# Spurious field and energy of a dipolar slab in a periodic cell

## 1. Premises and result

SI units are used. A position is $\mathbf r=(\mathbf s,z)$, with $\mathbf s$ in the surface plane and $z$ along the normal. The slab is periodic in the plane, with cell area $A$ and reciprocal vectors $\mathbf g$ of length $g$. The cell has length $L$ along $z$. The charge density $\rho$ obeys four premises.

- **P1, confinement.** $\rho$ is bounded (nuclei are spread over small spheres) and vanishes outside $0<z<t$, with $t<L$.
- **P2, neutrality.** $\int_{\rm cell}\rho\,d^3r=0$.
- **P3, fixed charge.** $\rho$ is the same in the two problems compared below.
- **P4, electrostatics.** $\rho$ includes all charge, nuclear and electronic, so $\nabla^2\phi=-\rho/\varepsilon_0$ and $\mathbf E=-\nabla\phi$.

The normal dipole and the electrostatic energy per cell are

$$p=\int_{\rm cell} z\,\rho\,d^3r,\qquad U=\frac12\int_{\rm cell}\rho\,\phi\,d^3r. \tag{1}$$

By P2, $p$ does not depend on the origin of $z$, and $U$ does not depend on a constant added to $\phi$. Two boundary problems are compared.

- **Isolated:** one slab, with $\mathbf E\to0$ as $z\to\pm\infty$.
- **Periodic:** the slab is repeated with period $L$, and the potential obeys $\phi(\mathbf s,z+L)=\phi(\mathbf s,z)$.

A bar denotes the average over the plane, and $\bar E$ is the averaged $z$ component of the field.

**Result.** Throughout the cell $0\le z<L$, the averaged fields differ by a constant with the sign of $p$:

$$\bar E_{\rm per}(z)-\bar E_{\rm iso}(z)=E_s=\frac{p}{\varepsilon_0AL}. \tag{2}$$

The energies differ by

$$U_{\rm per}-U_{\rm iso}=\Delta U_{\rm dip}+U_{\rm lat},\qquad \Delta U_{\rm dip}=-\frac{p^2}{2\varepsilon_0AL}. \tag{3}$$

The lateral term comes from the variation of $\rho$ within the plane:

$$U_{\rm lat}=\frac{1}{2\varepsilon_0A}\sum_{\mathbf g\ne0}\frac{{\rm Re}\,[Q_{\mathbf g}^+(Q_{\mathbf g}^-)^*]}{g\,(e^{gL}-1)},\qquad Q_{\mathbf g}^\pm=\int_{\rm cell}\rho\,e^{-i\mathbf g\cdot\mathbf s\pm gz}\,d^3r. \tag{4}$$

It vanishes for a laterally uniform slab. With $Q_{\rm abs}=\int_{\rm cell}|\rho|\,d^3r$, P1 gives $|Q_{\mathbf g}^+Q_{\mathbf g}^-|\le Q_{\rm abs}^2e^{gt}$, so

$$|U_{\rm lat}|\le\frac{Q_{\rm abs}^2}{2\varepsilon_0A}\sum_{\mathbf g\ne0}\frac{e^{-g(L-t)}}{g\,(1-e^{-gL})}.$$

Thus $U_{\rm lat}$ decays exponentially with the vacuum width $L-t$, while $\Delta U_{\rm dip}$ decays as $1/L$.

## 2. First derivation: integration along the normal

**Step 1: separate the plane average.** Write $\rho=\sum_{\mathbf g}\rho_{\mathbf g}(z)e^{i\mathbf g\cdot\mathbf s}$, and likewise for $\phi$. The lateral waves are orthogonal over the cell, so

$$\phi_{\mathbf g}''-g^2\phi_{\mathbf g}=-\frac{\rho_{\mathbf g}}{\varepsilon_0},\qquad U=\frac A2\sum_{\mathbf g}\int_0^t\rho_{\mathbf g}^*\,\phi_{\mathbf g}\,dz. \tag{5}$$

Each $\mathbf g$ is a separate problem. For $\mathbf g=0$ the equation is $\bar E'=\bar\rho/\varepsilon_0$. Call its share of the energy $\bar U$.

**Step 2: isolated slab.** The field is zero below the slab, so

$$\bar E_{\rm iso}(z)=\frac1{\varepsilon_0}\int_0^z\bar\rho(z')\,dz'.$$

By P2 it is zero again for $z\ge t$. Integrate by parts; the boundary term drops out:

$$\int_0^L\bar E_{\rm iso}\,dz=\Big[z\bar E_{\rm iso}\Big]_0^L-\frac1{\varepsilon_0}\int_0^L z\bar\rho\,dz=-\frac{p}{\varepsilon_0A}. \tag{6}$$

The averaged potential is therefore flat on each side, with a step

$$\Delta\phi=\bar\phi_{\rm iso}(L)-\bar\phi_{\rm iso}(0)=\frac{p}{\varepsilon_0A}. \tag{7}$$

For $p\ne0$ this potential is not periodic.

**Step 3: periodic slab.** By P1 no copy of the slab reaches into the cell. By P3 the two averaged fields then have the same derivative there, so $\bar E_{\rm per}=\bar E_{\rm iso}+E_s$ with a constant $E_s$. Periodicity of the potential requires

$$0=\bar\phi_{\rm per}(0)-\bar\phi_{\rm per}(L)=\int_0^L\bar E_{\rm per}\,dz=-\frac{p}{\varepsilon_0A}+E_sL. \tag{8}$$

This is Eq. (2). In the vacuum, $E_s$ is the whole averaged field. The added potential $-E_sz$ falls by $\Delta\phi$ over one period and cancels the step.

**Step 4: energy of the plane average.** Insert $\bar\rho=\varepsilon_0\bar E'$ in Eq. (5) and integrate by parts:

$$\bar U=\frac{\varepsilon_0A}{2}\left(\Big[\bar E\bar\phi\Big]_0^L+\int_0^L\bar E^2\,dz\right).$$

The bracket vanishes for the isolated slab because $\bar E=0$ at both ends. It vanishes for the periodic slab because $\bar E$ and $\bar\phi$ are both periodic. Expand the square and use Eqs. (6) and (2):

$$\begin{aligned}\bar U_{\rm per}-\bar U_{\rm iso}&=\varepsilon_0AE_s\int_0^L\bar E_{\rm iso}\,dz+\frac{\varepsilon_0AL}{2}E_s^2\\&=-\frac{p^2}{\varepsilon_0AL}+\frac{p^2}{2\varepsilon_0AL}=-\frac{p^2}{2\varepsilon_0AL}.\end{aligned}$$

This is $\Delta U_{\rm dip}$. It equals $-\tfrac12pE_s$, half the energy of a dipole in an applied field $E_s$. The half arises because the field is proportional to the dipole: scaling the charge by $\lambda$ from 0 to 1 takes the extra work $-\int_0^1(\lambda E_s)\,p\,d\lambda=-\tfrac12pE_s$.

**Step 5: lateral components.** For $\mathbf g\ne0$ the solution of Eq. (5) that decays on both sides is

$$\phi_{\mathbf g}(z)=\frac1{2\varepsilon_0g}\int_0^t e^{-g|z-z'|}\rho_{\mathbf g}(z')\,dz'.$$

The periodic solution is the sum of this function over all copies. It is unique, since no nonzero combination of $e^{gz}$ and $e^{-gz}$ is periodic. For $z$ and $z'$ inside the slab, $|z-z'|<L$, and the other copies give two geometric series:

$$\sum_{m\ne0}e^{-g|z-z'-mL|}=\frac{2\cosh g(z-z')}{e^{gL}-1}.$$

Their contribution to the energy is

$$\frac{A}{2\varepsilon_0}\sum_{\mathbf g\ne0}\frac{1}{g\,(e^{gL}-1)}\int_0^t\!\!\int_0^t\rho_{\mathbf g}^*(z)\,\rho_{\mathbf g}(z')\cosh g(z-z')\,dz\,dz'.$$

Split the hyperbolic cosine into exponentials and use $Q_{\mathbf g}^\pm=A\int_0^t\rho_{\mathbf g}e^{\pm gz}dz$. The double integral becomes ${\rm Re}\,[Q_{\mathbf g}^+(Q_{\mathbf g}^-)^*]/A^2$. This gives Eq. (4) and completes Eq. (3).

## 3. Second derivation: Fourier sum against Fourier integral

**Step 1: transform.** With $\mathbf K=(\mathbf g,k)$, define the transform of one slab,

$$\tilde\rho(\mathbf g,k)=\int_{\rm cell}\rho\,e^{-i(\mathbf g\cdot\mathbf s+kz)}\,d^3r.$$

By P4, for $\mathbf K\ne0$ the field has the transform

$$\tilde{\mathbf E}(\mathbf K)=-\frac{i\mathbf K\,\tilde\rho}{\varepsilon_0K^2}.$$

By P3 this one function serves both problems. The isolated field is rebuilt with $A^{-1}\sum_{\mathbf g}\int dk/2\pi$. The periodic field is rebuilt with $(AL)^{-1}\sum_{\mathbf g}\sum_n$, at the points $k_n=2\pi n/L$.

The coefficient of the periodic field at $\mathbf K=0$ is the cell average of $-\nabla\phi$. It vanishes because $\phi$ is periodic. The sum therefore lacks the term $\mathbf K=0$.

**Step 2: write the fields and energies.** Define

$$h(k)=-\frac{i\tilde\rho(0,k)}{\varepsilon_0k},\qquad f_{\mathbf g}(k)=\frac{\tilde\rho(\mathbf g,k)\,\tilde\rho(-\mathbf g,-k)}{g^2+k^2}.$$

For real $k$ the numerator of $f_{\mathbf g}$ is $|\tilde\rho|^2$, since $\rho$ is real. The averaged fields are

$$\bar E_{\rm iso}=\frac1A\int\frac{dk}{2\pi}\,h(k)e^{ikz},\qquad \bar E_{\rm per}=\frac1{AL}\sum_{n\ne0}h(k_n)e^{ik_nz}. \tag{9}$$

Green's identity turns Eq. (1) into $U=\tfrac12\varepsilon_0\int|\mathbf E|^2d^3r$. The region is the cell in the periodic problem and the infinite column of section $A$ in the isolated one; the surface terms vanish by the boundary conditions. Parseval's theorem then gives

$$U_{\rm iso}=\frac1{2\varepsilon_0A}\sum_{\mathbf g}\int\frac{dk}{2\pi}f_{\mathbf g}(k),\qquad U_{\rm per}=\frac1{2\varepsilon_0AL}\sum_{(\mathbf g,n)\ne(0,0)}f_{\mathbf g}(k_n). \tag{10}$$

**Step 3: evaluate the missing terms.** By P2 the expansion of the transform has no constant term: $\tilde\rho(0,k)=-ipk+O(k^2)$. Both functions have finite limits,

$$h(0)=-\frac p{\varepsilon_0},\qquad f_0(0)=p^2. \tag{11}$$

Each periodic sum can thus be written as a complete sum minus its term at $\mathbf K=0$.

**Step 4: apply Poisson summation.** Let $H(z)$ and $F_{\mathbf g}(z)$ be the inverse transforms of $h$ and $f_{\mathbf g}$, for example $H(z)=\int(dk/2\pi)\,h(k)e^{ikz}$. Poisson's formula reads

$$\frac1L\sum_nh(k_n)e^{ik_nz}=\sum_mH(z+mL),$$

and likewise for $f_{\mathbf g}$. It holds when the left side converges absolutely and the inverse transform is continuous and decays at least exponentially.

The first two conditions follow from P1. The density is square integrable, so $h$ is absolutely summable and integrable by the Cauchy–Schwarz inequality, and $|f_{\mathbf g}|\le Q_{\rm abs}^2/k^2$. The decay is shown in Step 5.

The terms $m=0$ are the isolated quantities of Eqs. (9) and (10). With Eq. (11),

$$\bar E_{\rm per}-\bar E_{\rm iso}=\frac{p}{\varepsilon_0AL}+\frac1A\sum_{m\ne0}H(z+mL), \tag{12}$$

$$U_{\rm per}-U_{\rm iso}=-\frac{p^2}{2\varepsilon_0AL}+\frac1{2\varepsilon_0A}\sum_{\mathbf g}\sum_{m\ne0}F_{\mathbf g}(mL). \tag{13}$$

**Step 5: close the contours.** By P1, $\tilde\rho$ is an entire function of $k$. Its modulus is at most $Q_{\rm abs}$ in the lower half plane and at most $Q_{\rm abs}e^{t\,{\rm Im}\,k}$ in the upper one.

*Field.* The function $h$ is entire, since its singularity at $k=0$ is removable. For $z>t$ close the contour above, and for $z<0$ close it below. The arc vanishes by Jordan's lemma and no pole is enclosed, so $H(z)=0$ in both ranges. For $0\le z<L$ every term of the sum in Eq. (12) is then zero, which proves Eq. (2).

*Energy, $\mathbf g=0$.* The function $f_0$ is entire too, and its numerator is bounded by $Q_{\rm abs}^2e^{t|{\rm Im}\,k|}$. The same argument gives $F_0(z)=0$ for $|z|>t$. Since $L>t$, all $F_0(mL)$ with $m\ne0$ vanish.

*Energy, $\mathbf g\ne0$.* Now $f_{\mathbf g}$ has poles at $k=\pm ig$. At the upper pole, $\tilde\rho(\mathbf g,ig)=Q_{\mathbf g}^+$ and $\tilde\rho(-\mathbf g,-ig)=(Q_{\mathbf g}^-)^*$. For $z>t$ the residue gives

$$F_{\mathbf g}(z)=\frac{Q_{\mathbf g}^+(Q_{\mathbf g}^-)^*}{2g}\,e^{-gz}.$$

Because $f_{\mathbf g}$ is real on the real axis, $F_{\mathbf g}(-z)=F_{\mathbf g}(z)^*$. Hence

$$\sum_{m\ne0}F_{\mathbf g}(mL)=\frac{{\rm Re}\,[Q_{\mathbf g}^+(Q_{\mathbf g}^-)^*]}{g\,(e^{gL}-1)}.$$

Insertion in Eq. (13) proves Eqs. (3) and (4).

## 4. What each route assumes

Both routes use P1–P4 and the same boundary conditions. Neither expands in $t/L$. The premises enter at different steps.

| Premise | Real-space route | Fourier route |
|---|---|---|
| Periodic potential | Fixes the integration constant, Eq. (8) | Removes the term $\mathbf K=0$ |
| No field far from the isolated slab | Fixes the constant in $\bar E_{\rm iso}$ | Excludes a uniform field from Eq. (9) |
| Neutrality | Makes $\bar E_{\rm iso}$ vanish above the slab | Makes $h$ and $f_0$ regular at $k=0$ |
| $t<L$ | Keeps the copies out of the cell | Removes the terms $m\ne0$ at $\mathbf g=0$ |
| Fixed charge | Makes the field difference constant | Gives one $\tilde\rho$ for sum and integral |

**Real-space route.** Steps 2–4 need an integrable $\bar\rho$ and a continuous potential. They therefore hold for charged sheets as well, where $\bar E$ jumps.

The route needs a periodic *potential*; a periodic field is not enough. Any constant in place of $E_s$ leaves the field periodic. By Step 2 a neutral slab has no averaged field outside itself, so a finite stack of copies has none in its gaps, and its potential climbs by $\Delta\phi$ per slab. The field $E_s$ comes from the boundary condition that cancels this climb.

**Fourier route.** It needs the convergence conditions of Poisson's formula and the analyticity of $\tilde\rho$, both supplied by a bounded density of finite thickness.

**Neutrality is needed in both.** With net charge $Q_{\rm net}$ per cell, the averaged field changes by $Q_{\rm net}/\varepsilon_0A$ across the slab, so neither boundary problem has a solution. In the Fourier route $f_0$ behaves as $Q_{\rm net}^2/k^2$, and $U_{\rm iso}$ diverges.

**Fixed charge is needed in both.** If $\rho$ responds to $E_s$, Eqs. (2) and (3) compare the two boundary conditions at one and the same density. The change of density must be found separately, as in Section 5.

## 5. Consequences

**Removing the field.** Choose a plane $z_c$ in the vacuum. Add the potential $\phi_c=E_sz$ on $z_c-L<z<z_c$, repeated periodically. Its field $-E_s$ cancels Eq. (2). Its jump at $z_c$ is $-p/\varepsilon_0A$, which by Eq. (7) is the step of a sheet with dipole $-p$ per cell. The energy changes by

$$\frac12\int_{\rm cell}\rho\,\phi_c\,d^3r=+\frac{p^2}{2\varepsilon_0AL},$$

which cancels $\Delta U_{\rm dip}$ and leaves $U_{\rm lat}$.

**Adsorption on one face.** Let the clean slab have $p=0$. Put $N=\nu A$ adsorbates on one face, each adding a fixed normal dipole $\mu$. Then

$$\frac{\Delta U_{\rm dip}}{N}=-\frac{\nu\mu^2}{2\varepsilon_0L}.$$

The dipole term lowers the energy of the covered slab and so raises the apparent binding energy per adsorbate. At fixed coverage $\nu$, a larger $A$ does not reduce this error. Covering both faces in mirror symmetry gives $p=0$ and removes it.

**A conducting slab.** Replace P3 by one degree of freedom: a laterally uniform charge $Q$ may move between two faces a distance $w\le t$ apart. This adds $Qw$ to the dipole and leaves $U_{\rm lat}$ unchanged. Let the isolated slab have its minimum energy at $p=p_0$, and let the transfer cost the capacitor energy $Q^2w/2\varepsilon_0A$. Measured from that minimum, and apart from $U_{\rm lat}$, the periodic energy is

$$W(p)=\frac{(p-p_0)^2}{2\varepsilon_0Aw}-\frac{p^2}{2\varepsilon_0AL}.$$

Since $w<L$, it has a minimum. Setting $dW/dp=0$ gives

$$p=\frac{p_0L}{L-w},\qquad E_s=\frac{p_0}{\varepsilon_0A(L-w)},\qquad W_{\min}=-\frac{p_0^2}{2\varepsilon_0A(L-w)}. \tag{14}$$

Field and energy shift both grow by the factor $L/(L-w)$. Adding $p^2/2\varepsilon_0AL$ after the minimisation leaves the positive error $p_0^2w/[2\varepsilon_0A(L-w)^2]$. Adding it before the minimisation restores $p=p_0$ and the isolated energy.

## 6. Model of Cs on one face of W(110)

The model is a contact-metal slab with one adsorbed atom per cell. Its parameters are assumed, and the results belong to the model, not to the real surface.

- The cell is rectangular, with assumed sides of 6 Å and 9 Å.
- The adsorbate is a small uniform sphere of assumed charge $q$ = 0.4 $e$, with $e$ the elementary charge.
- The screening charge is a like sphere of charge $-q$, an assumed distance $d$ = 2 Å below it.
- The assumed metal thickness is $w$ = 10 Å.

The dipole is $p_0=qd$ = 3.84 D. By Eq. (7) the potential on the covered side lies 2.68 V above that on the bare side. The table gives Eqs. (2) and (3) for the fixed dipole $p_0$, and Eq. (14) for the conducting slab.

| $L$ (Å) | $E_s$, fixed (V/nm) | $-\Delta U_{\rm dip}$ (meV) | $E_s$, conducting (V/nm) | $-W_{\min}$ (meV) |
|---|---|---|---|---|
| 20 | 1.34 | 53.6 | 2.68 | 107 |
| 30 | 0.894 | 35.7 | 1.34 | 53.6 |
| 40 | 0.670 | 26.8 | 0.894 | 35.7 |
| 60 | 0.447 | 17.9 | 0.536 | 21.4 |

The functions $e^{-i\mathbf g\cdot\mathbf s\pm gz}$ are harmonic, so by the mean-value theorem each sphere enters $Q_{\mathbf g}^\pm$ as a point charge. Then $Q_{\mathbf g}^+(Q_{\mathbf g}^-)^*=-4q^2\sinh^2(gd/2)$, and Eq. (4) becomes

$$U_{\rm lat}=-\frac{2q^2}{\varepsilon_0A}\sum_{\mathbf g\ne0}\frac{\sinh^2(gd/2)}{g\,(e^{gL}-1)}.$$

At $L$ = 20 Å its magnitude is 0.0015 meV, a fraction 2.8 × 10⁻⁵ of the dipole term. Bringing $|\Delta U_{\rm dip}|$ down to 1 meV by added vacuum alone takes a cell of length 107 nm.

The magnitude of each energy shift per cell is plotted against $L$ on a logarithmic scale, for $p_0$ = 3.84 D, $A$ = 54 Å² and $w$ = 10 Å. The lateral term falls exponentially and lies below the line at 1 meV over the whole range. The dipole shifts stay far above that line, since they fall only as $1/L$ for the fixed dipole and as $1/(L-w)$ for the conducting slab.

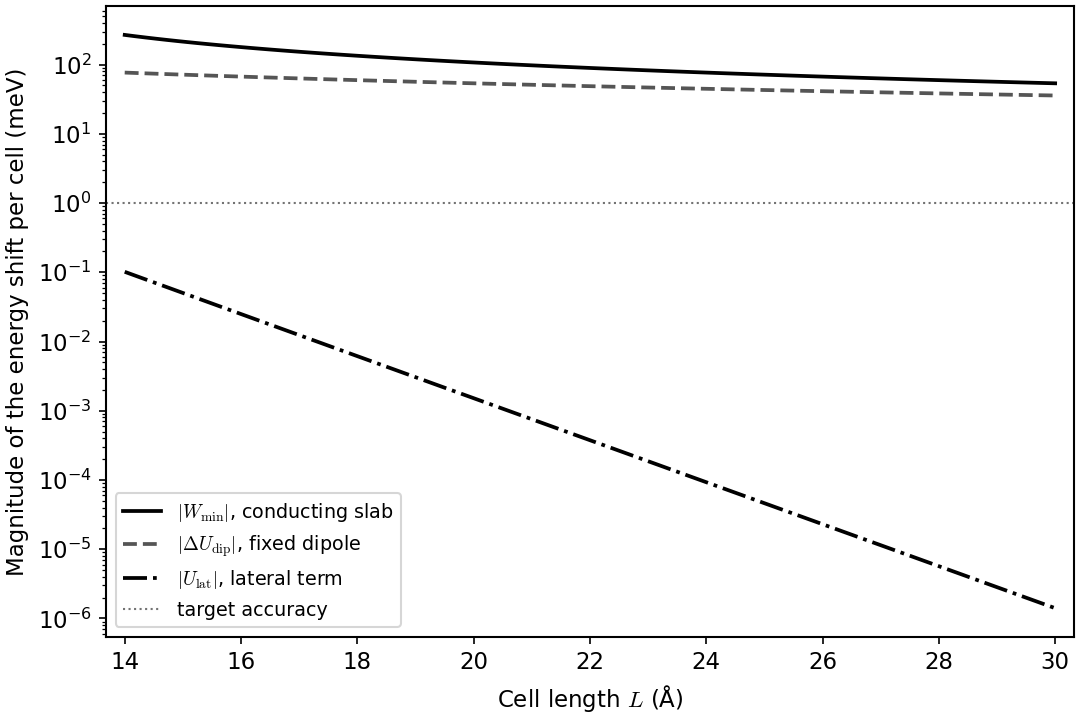

